Dear colleague,

Suppose each wafer in your sputtered tantalum lot carries the same radial sheet-resistance signature, and the sites on a wafer are pooled as if their differences were random. The estimated wafer-to-wafer variance then comes out too low on average. How does this bias respond if you (1) double or invert the signature, (2) double the number of sites, (3) measure four times as many wafers, or (4) put all sites on one ring?

THE MODEL

Let y be the percentage deviation of sheet resistance from a fixed reference value, so that variances are in squared percentage points. For wafer i = 1…a and site j = 1…n,

y_ij = μ + W_i + b_j + e_ij, with Σ_j b_j = 0.

The b_j are fixed and the same on every wafer. The W_i and e_ij are independent, with zero means and variances σ_W² and σ_E².

The b_j cancel from the wafer mean: ȳ_i = μ + W_i + ē_i. These means are independent with variance σ_W² + σ_E²/n. The between-wafer mean square MSA is n times their sample variance, so

E[MSA] = σ_E² + n σ_W².

Within a wafer, y_ij − ȳ_i = b_j + e_ij − ē_i. Squaring and summing over sites gives the expectation Σ b_j² + (n − 1)σ_E², because the cross term has zero mean. Division by n − 1 gives the pooled within-wafer mean square:

E[MSE] = σ_E² + S_b², with S_b² = Σ b_j²/(n − 1).

The usual estimate of σ_W², without truncation at zero, is (MSA − MSE)/n. Its bias is therefore

B = −S_b²/n.

The pattern inflates the term that is subtracted and leaves the other one alone.

THE STARTING CASE

Take a model film whose signature is Δ u², where u is the radius divided by the wafer radius and Δ is the edge value minus the centre value. Place p sites on each of three rings, at u² = 1/6, 1/2 and 5/6. The mean Δ/2 goes into μ, leaving b = −Δ/3, 0 and +Δ/3 on the three rings. With n = 3p,

Σ b_j² = 2p(Δ/3)² and B = −2(Δ/3)²/[3(3p − 1)].

I assume Δ = 3 percentage points, σ_W = 0.5 and σ_E = 0.4. You measure 10 wafers with p = 3, hence nine sites each. Then B = −0.0833, and the expected estimate is 0.167 instead of the true 0.250. Each change below starts from this case.

1. DOUBLE OR INVERT THE SIGNATURE

Reasoning: the bias depends on squared deviations. Doubling Δ makes it four times as negative. Turning an edge-high film into a centre-high one reverses every b_j and leaves the bias as it was.

Calculation: for 2Δ, B = −0.333. The expected estimate becomes −0.0833, a negative value for a variance that is positive. For −Δ, B remains −0.0833.

2. DOUBLE THE SITES ON EACH RING

Reasoning: the mean square of the pattern over the sites stays the same, and the division by n suggests half the bias. S_b² also contains the factor n/(n − 1), which falls as n grows. The bias must therefore shrink to slightly less than half.

Calculation: the ratio is (3p − 1)/(6p − 1) = 0.471, so B = −0.0392 and the expected estimate rises to 0.211.

3. MEASURE FOUR TIMES AS MANY WAFERS

Reasoning: a appears in neither expected mean square, so the bias does not move. The scatter of the estimate does shrink, and the result settles more tightly around the wrong value.

Calculation: suppose in addition that W_i and e_ij are normal. MSA and MSE are then independent, and the variance of the estimate is

(1/n²) { 2(σ_E² + nσ_W²)²/(a − 1) + (2σ_E⁴ + 4σ_E²S_b²)/[a(n − 1)] }.

The first term in braces is the variance of MSA. The second is that of MSE, whose 4σ_E²S_b² comes from the cross term between pattern and noise. The standard deviation falls from 0.127 with 10 wafers to 0.0608 with 40, while B stays at −0.0833. The bias is smaller in magnitude than the scatter in the first case and larger in the second. As a → ∞ the variance vanishes, and the estimate converges to σ_W² + B, not to σ_W².

The number of wafers a is varied in the plot, which compares the standard deviation of the estimate with the magnitude of its bias at fixed Δ = 3 and σ_W = 0.5 and σ_E = 0.4 percentage points, with p = 3 sites on each ring. The scatter falls steadily while the bias stays level, and the two cross between 10 and 40 wafers. Beyond the crossing, the bias is the larger of the two.

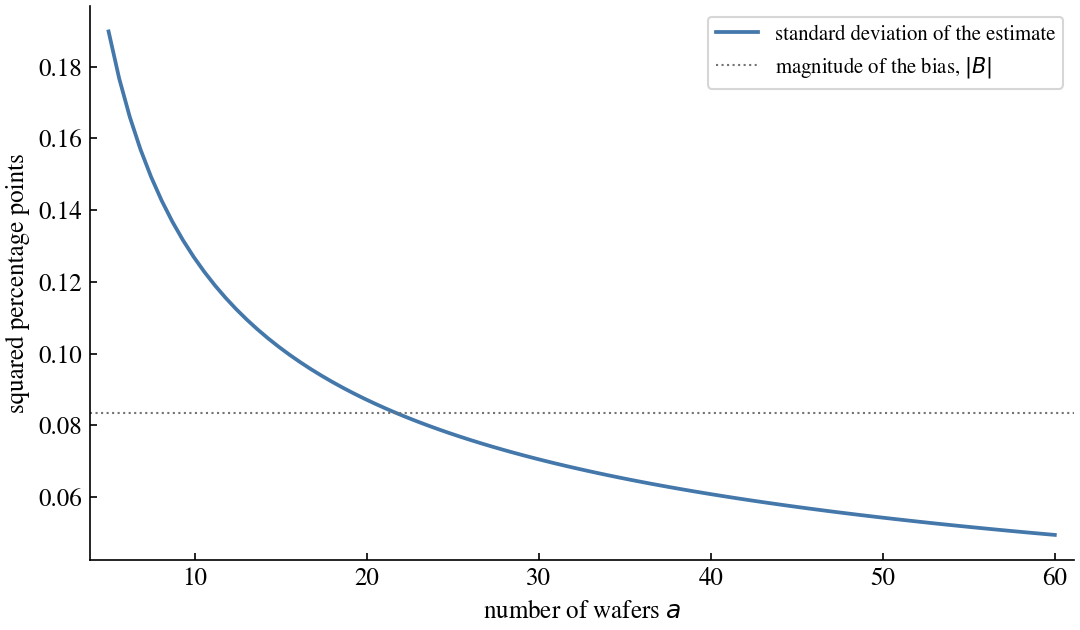

4. PUT ALL NINE SITES ON ONE RING

Reasoning: a purely radial signature has one value on a ring. That value joins μ, every b_j is zero, and the bias disappears.

Calculation: S_b² = 0 gives E[MSE] = σ_E² and B = 0. The expected estimate rises by 0.0833 to the true 0.250.

For your sampling plan under these premises, extra wafers reduce the scatter but leave the bias. Extra sites in the same ring proportions reduce the bias, and a single ring removes it.